# Missed-event bias of telegraph-noise dwell times

## Question

A single trap switches the drain current of a small transistor between a high level H and a low level L. The trap is a model system with assumed mean sojourn times $t_H$ = 1 s and $t_L$ = 2 ms. The record is analysed with a dead time $t_d$: sojourns shorter than $t_d$ are ignored in both levels.

- **(a)** Find the mean apparent high dwell by summing over the sojourns that it contains.
- **(b)** Find it again from a stationary balance of probability fluxes, without using part (a).
- **(c)** Evaluate the bias for $t_d$ = 1 ms and give its dependence on the dead time.
- **(d)** State what each route assumes.

## Conventions and result

**True process.** A *sojourn* is an uninterrupted stay of the trap in one level. The trap leaves H at the constant rate $1/t_H$ and leaves L at the constant rate $1/t_L$, whatever its past. The lengths $X$ of high sojourns and $Y$ of low sojourns are therefore mutually independent, with densities

$$f_H(y)=\frac{e^{-y/t_H}}{t_H},\qquad f_L(y)=\frac{e^{-y/t_L}}{t_L},\qquad y\ge 0 .$$

**Resolution.** A sojourn is *resolved* if its length is at least $t_d$, and *missed* otherwise. Each sojourn is tested by its own length, so two short sojourns in the same level are not joined to make a resolved one.

**Apparent dwell.** An apparent high dwell begins at the start of the first resolved high sojourn that follows a resolved low sojourn. It ends at the start of the next resolved low sojourn. An apparent low dwell is defined with the levels exchanged. The dwells cover the time axis without gap or overlap, and the duration of each missed sojourn is credited to the dwell in progress.

**Result to be shown.** The mean apparent dwells are

$$\tau_H=(t_H+t_L)\,e^{t_d/t_L}-t_L,\qquad \tau_L=(t_H+t_L)\,e^{t_d/t_H}-t_H . \tag{1}$$

Angle brackets denote expectation values, and $t_d>0$ in both derivations.

## (a) First route: summing over sojourns

### Step 1. Decompose one dwell

An apparent high dwell opens with a resolved high sojourn of length $X_0$. If the following low sojourn is resolved, the dwell ends where that sojourn starts. If it is missed, the dwell continues through it and through the next high sojourn, after which a new low sojourn is tested. With $N$ missed low sojourns before the first resolved one, the length of the dwell is

$$T=X_0+\sum_{i=1}^{N}\,(Y_i+X_i). \tag{2}$$

The three kinds of term obey different conditions. The opening sojourn has $X_0\ge t_d$, and each enclosed low sojourn has $Y_i<t_d$. The later high sojourns $X_i$ are unrestricted, because the apparent level stays high whether they are resolved or missed. Hence $\langle X_i\rangle=t_H$ for $i\ge1$.

### Step 2. Average the opening sojourn

By independence, the sojourns before $X_0$ do not affect its length, and its law is $f_H$ restricted to lengths of at least $t_d$. Its mean is

$$\langle X_0\rangle=\frac{\int_{t_d}^{\infty}y\,f_H(y)\,dy}{\int_{t_d}^{\infty}f_H(y)\,dy}
=\frac{(t_d+t_H)\,e^{-t_d/t_H}}{e^{-t_d/t_H}}=t_d+t_H . \tag{3}$$

### Step 3. Count the missed low sojourns

A low sojourn is resolved with probability

$$p=\int_{t_d}^{\infty}f_L(y)\,dy=e^{-t_d/t_L}.$$

Successive tests are independent. The event $N=n$ consists of $n$ misses followed by one success, so it has probability $p(1-p)^n$ for $n=0,1,2,\dots$ Differentiating the geometric series gives $\sum_n n q^n=q/(1-q)^2$ for $0\le q<1$. With $q=1-p$,

$$\langle N\rangle=\sum_{n=0}^{\infty}n\,p\,(1-p)^n=\frac{1-p}{p}=e^{t_d/t_L}-1 . \tag{4}$$

### Step 4. Average a missed low sojourn

Integration by parts gives

$$\int_0^{t_d}y\,f_L(y)\,dy=t_L-(t_L+t_d)\,p .$$

Division by the probability $1-p$ of a miss gives the mean length of a missed low sojourn,

$$m=\frac{t_L-(t_L+t_d)\,p}{1-p}=t_L-\frac{p}{1-p}\,t_d . \tag{5}$$

### Step 5. Add the contributions

The condition $N=n$ restricts each of the first $n$ low sojourns to lengths below $t_d$ and places no further condition on the high sojourns. The mean of (2) at fixed $N=n$ is thus $\langle X_0\rangle+n(m+t_H)$. Averaging over $n$ and inserting (3), (4) and (5) gives

$$\begin{aligned}
\tau_H&=\langle X_0\rangle+\langle N\rangle\,(m+t_H)\\
&=t_d+t_H+\frac{1-p}{p}\,(t_H+t_L)-t_d\\
&=\frac{t_H+t_L}{p}-t_L .
\end{aligned} \tag{6}$$

The term $+t_d$ comes from selecting a long opening sojourn, and the term $-t_d$ from selecting short enclosed ones. They cancel, and $1/p=e^{t_d/t_L}$ turns (6) into the first formula of (1). The definitions are symmetric under exchange of H and L, which gives the second.

### Step 6. Obtain the distribution as a check

The same decomposition gives the Laplace transform $\Phi(s)=\langle e^{-sT}\rangle$ for $s\ge0$. The opening sojourn contributes the factor $e^{-st_d}/(1+st_H)$, and each later high sojourn contributes $1/(1+st_H)$. Each missed low sojourn, with its probability included, contributes

$$g(s)=\int_0^{t_d}e^{-sy}f_L(y)\,dy=\frac{1-p\,e^{-st_d}}{1+st_L}.$$

The closing test contributes $p$. The sum over $n$ is geometric with ratio $g(s)/(1+st_H)\le 1-p$, so it converges to

$$\Phi(s)=\frac{p\,e^{-st_d}}{1+st_H-g(s)}
=\frac{p\,e^{-st_d}\,(1+st_L)}{(1+st_H)(1+st_L)-1+p\,e^{-st_d}} . \tag{7}$$

Here $\Phi(0)=1$, so a dwell ends with probability one. The logarithmic derivative at $s=0$ gives

$$-\Phi'(0)=t_d-t_L+\frac{t_H+t_L-p\,t_d}{p}=\frac{t_H+t_L}{p}-t_L ,$$

in agreement with (6).

## (b) Second route: stationary populations and fluxes

### Step 1. Replace the apparent record by a causal output

Whether a sojourn is resolved is not known at its start. To obtain equations that run forward in time, define an *output* that keeps its value until the trap has stayed in the opposite level for an uninterrupted time $t_d$, and then switches.

The output switches a time $t_d$ after the start of each apparent dwell, and at no other time. Both ends of each dwell are delayed by the same amount. The dwells of the output therefore have the same lengths as the apparent dwells.

### Step 2. Define the states

When trap and output disagree, let the age $a$ be the time since the present sojourn began, with $0\le a<t_d$. The joint system has four classes of state.

| Output | Trap | Description |
|---|---|---|
| high | H | probability $P_H$ |
| high | L | probability density $u(a)$ in age |
| low | L | probability $P_L$ |
| low | H | probability density $v(a)$ in age |

When trap and output agree, no age is needed, since the escape rate does not depend on it. With these states the joint process is Markovian.

### Step 3. Write the balance equations

Age advances at unit rate with the time $t$. A disagreement is removed at the rate at which the trap returns to the level of the output. Therefore

$$\frac{\partial u}{\partial t}+\frac{\partial u}{\partial a}=-\frac{u}{t_L},\qquad
\frac{\partial v}{\partial t}+\frac{\partial v}{\partial a}=-\frac{v}{t_H}. \tag{8}$$

A disagreement is created at age zero when the trap leaves a state of agreement. This fixes the boundary values

$$u(0)=\frac{P_H}{t_H},\qquad v(0)=\frac{P_L}{t_L}. \tag{9}$$

A disagreement that reaches the age $t_d$ switches the output. Thus $u(t_d)$ is the probability flux from high output to low output, and $v(t_d)$ is the reverse flux. Each state of agreement loses probability by escape, and gains it by early returns and by switches of the output:

$$\begin{aligned}
\frac{dP_H}{dt}&=-\frac{P_H}{t_H}+\frac{1}{t_L}\int_0^{t_d}u\,da+v(t_d),\\
\frac{dP_L}{dt}&=-\frac{P_L}{t_L}+\frac{1}{t_H}\int_0^{t_d}v\,da+u(t_d).
\end{aligned} \tag{10}$$

### Step 4. Solve for the stationary state

Set all time derivatives to zero. Integrating the first equation of (8) over age gives

$$\frac{1}{t_L}\int_0^{t_d}u\,da=u(0)-u(t_d).$$

Insert this and (9) into the first equation of (10). The terms in $u(0)$ cancel and leave $u(t_d)=v(t_d)$, and the second equation of (10) gives the same condition. Call this common flux $J$. The solutions of (8) with this end value are

$$u(a)=J\,e^{(t_d-a)/t_L},\qquad v(a)=J\,e^{(t_d-a)/t_H},$$

and (9) then gives

$$P_H=J\,t_H\,e^{t_d/t_L},\qquad P_L=J\,t_L\,e^{t_d/t_H}.$$

The probability that the output is high is the sum over the first two classes,

$$\Pi_H=P_H+\int_0^{t_d}u\,da=J\left[t_H\,e^{t_d/t_L}+t_L\left(e^{t_d/t_L}-1\right)\right]. \tag{11}$$

The probability $\Pi_L$ of a low output follows by exchanging H and L. The normalisation $\Pi_H+\Pi_L=1$ fixes the flux:

$$J=\frac{1}{(t_H+t_L)\left(e^{t_d/t_L}+e^{t_d/t_H}-1\right)} . \tag{12}$$

### Step 5. Divide population by flux

Each class can be reached from every other, and the stationary state is normalised, so the ergodic theorem for Markov processes applies. In a record of length $\Theta\to\infty$, the time spent with high output, divided by $\Theta$, tends to $\Pi_H$. Each high dwell ends with one downward switch, so the number of high dwells, divided by $\Theta$, tends to $J$. The mean dwell is the total time divided by the number of dwells:

$$\tau_H=\frac{\Pi_H}{J}=(t_H+t_L)\,e^{t_d/t_L}-t_L . \tag{13}$$

This is the first formula of (1), and $\tau_L=\Pi_L/J$ is the second.

### Step 6. Check the true occupancy

The output does not act on the trap, so the solution must reproduce the occupancy of the undisturbed two-level process. The trap is in H in the first and fourth classes. Their total probability is

$$P_H+\int_0^{t_d}v\,da=J\,t_H\left(e^{t_d/t_L}+e^{t_d/t_H}-1\right)=\frac{t_H}{t_H+t_L},$$

which is the stationary occupancy for the rates $1/t_H$ and $1/t_L$.

## (c) Values for the model trap

At $t_d$ = 1 ms, the probability of a miss is 39.3 % for a low sojourn and 0.100 % for a high one.

**First route.** The opening sojourn lasts on average 1.001 s. It is followed on average by $\langle N\rangle$ = 0.6487 missed low sojourns of mean length $m$ = 0.459 ms, each of which brings a further high sojourn into the dwell. Equation (6) gives $\tau_H$ = 1.650 s.

**Second route.** The flux is $J$ = 0.6050 s⁻¹ and the probability of a high output is $\Pi_H$ = 0.9982. Equation (13) gives $\tau_H$ = 1.650 s. The apparent low dwell is $\tau_L$ = 3.003 ms.

To display the bias, subtract the true means from (1):

$$\tau_H-t_H=(t_H+t_L)\left(e^{t_d/t_L}-1\right),\qquad
\tau_L-t_L=(t_H+t_L)\left(e^{t_d/t_H}-1\right). \tag{14}$$

Both differences are positive and vanish as $t_d\to0$. The exponent for each level contains the mean of the *opposite* level. A dead time far below $t_H$ therefore does not ensure a small relative bias of the high dwell.

Define the bias factor of the dwell ratio as $B=(\tau_H/\tau_L)/(t_H/t_L)$. The true process completes cycles at the rate $1/(t_H+t_L)$, so the number of apparent cycles per true cycle is $\eta=J\,(t_H+t_L)$.

| $t_d$ (ms) | $\tau_H$ (s) | $\tau_L$ (ms) | $B$ | $\eta$ |
|---|---|---|---|---|
| 0.2 | 1.11 | 2.20 | 1.00 | 0.905 |
| 1 | 1.65 | 3.00 | 1.10 | 0.606 |
| 4 | 7.40 | 6.02 | 2.46 | 0.135 |
| 10 | 149 | 12.1 | 24.6 | 0.00674 |

For a strongly asymmetric trap, take $t_H\to\infty$ at fixed $t_L$ and fixed $x=t_d/t_L$. Equation (1) gives

$$\frac{\tau_H}{t_H}\to e^{x},\qquad \frac{\tau_L}{t_L}\to 1+x,\qquad
B\to\frac{e^{x}}{1+x}=1+\frac{x^2}{2}+O(x^3).$$

In this limit the high dwell grows by merging, since it contains on average $\langle N\rangle+1=e^x$ high sojourns. The low dwell grows by selection, since it is a single sojourn conditioned to last at least $t_d$. The terms of first order in $x$ cancel in $B$, so the ratio can be close to its true value while both means are biased. In the first row of the table, $\tau_H$ and $\tau_L$ are too long by 10.5 % and 10.0 %, while their ratio is too large by 0.47 %.

The two means rise together at short dead times and leave $B$ close to 1, as the plot of $\tau_H/t_H$, $\tau_L/t_L$ and $B$ against $t_d$ shows for $t_H$ = 1 s and $t_L$ = 2 ms. As $t_d$ approaches and passes $t_L$, the exponential growth of the high dwell, a nearly straight line on the logarithmic axis, outruns the almost linear growth of the low dwell, and the ratio becomes strongly biased too.

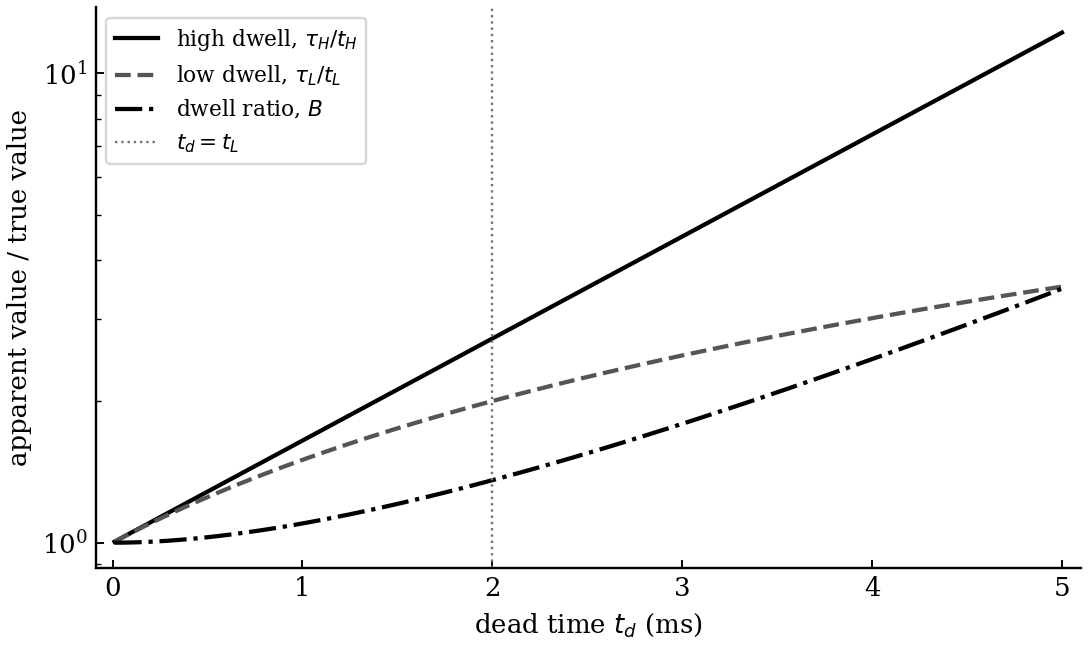

By (14), the relative bias of the high dwell is at most $\varepsilon$ if

$$t_d\le t_L\ln\!\left(1+\frac{\varepsilon\,t_H}{t_H+t_L}\right).$$

For $\varepsilon$ = 0.1, the model trap requires a dead time of at most 0.190 ms.

## (d) What each route assumes

### Premises of both routes

The trap has two levels, and its parameters stay fixed throughout the record. Detection is a sharp test on the length of each true sojourn, with no false transitions. The means refer to complete dwells, with no truncation by the end of a record. Neither derivation uses an inequality among $t_d$, $t_H$ and $t_L$, so (1) holds for all positive values of the three.

### Premises of the first route

The sum over sojourns needs the lengths to be mutually independent, with one law for each level. It needs no stationary ensemble and no ergodic theorem, because it follows a single dwell from its start.

The exponential form enters through the value of $p$ and the averages (3) and (5). For general laws with finite means and a nonzero probability of resolution in each level, the same argument gives

$$\tau_H=\langle X\mid X\ge t_d\rangle+\frac{\langle Y\,\mathbf 1_{Y<t_d}\rangle+(1-p)\,\langle X\rangle}{p}. \tag{15}$$

Here $p$ is the probability that $Y\ge t_d$, and $\mathbf 1_{Y<t_d}$ is 1 for a missed low sojourn and 0 otherwise.

The two true means alone do not determine this expression. Keep the high sojourns exponential, but give every low sojourn the fixed length $t_L>t_d$. Then $p=1$, and (15) gives $\tau_H=t_H+t_d$. At $t_d$ = 1 ms this is 1.001 s, against 1.650 s for exponential low sojourns with the same mean.

### Premises of the second route

The flux balance needs constant escape rates from the outset. They allow each state of agreement to be described by a single probability, and they give the constant loss rates in (8). The route also needs a stationary state and ergodicity, which turn a ratio of population to flux into a mean over one long record.

It uses neither the distribution of $N$ nor a conditional mean of any sojourn. It yields the occupancies and the switching rate along with the mean dwells, whereas the first route yields the distribution of the dwell through (7).

### Where the common dead time enters

Let the thresholds be $d_H$ for high sojourns and $d_L$ for low sojourns. In the first route, the opening sojourn has mean $d_H+t_H$, and the enclosed low sojourns supply the term $-d_L$. The cancellation in (6) is then incomplete:

$$\tau_H=(t_H+t_L)\,e^{d_L/t_L}-t_L+d_H-d_L . \tag{16}$$

In the second route, the mean high dwell of the output is $(t_H+t_L)\,e^{d_L/t_L}-t_L$. Its start is delayed by $d_H$ and its end by $d_L$, so the output dwell equals the apparent dwell plus $d_L-d_H$. Removing this shift gives (16) again. The premise $d_H=d_L=t_d$ thus appears as a cancellation of two selection effects in the first route and as an equal delay of both edges in the second, and it reduces (16) to (1).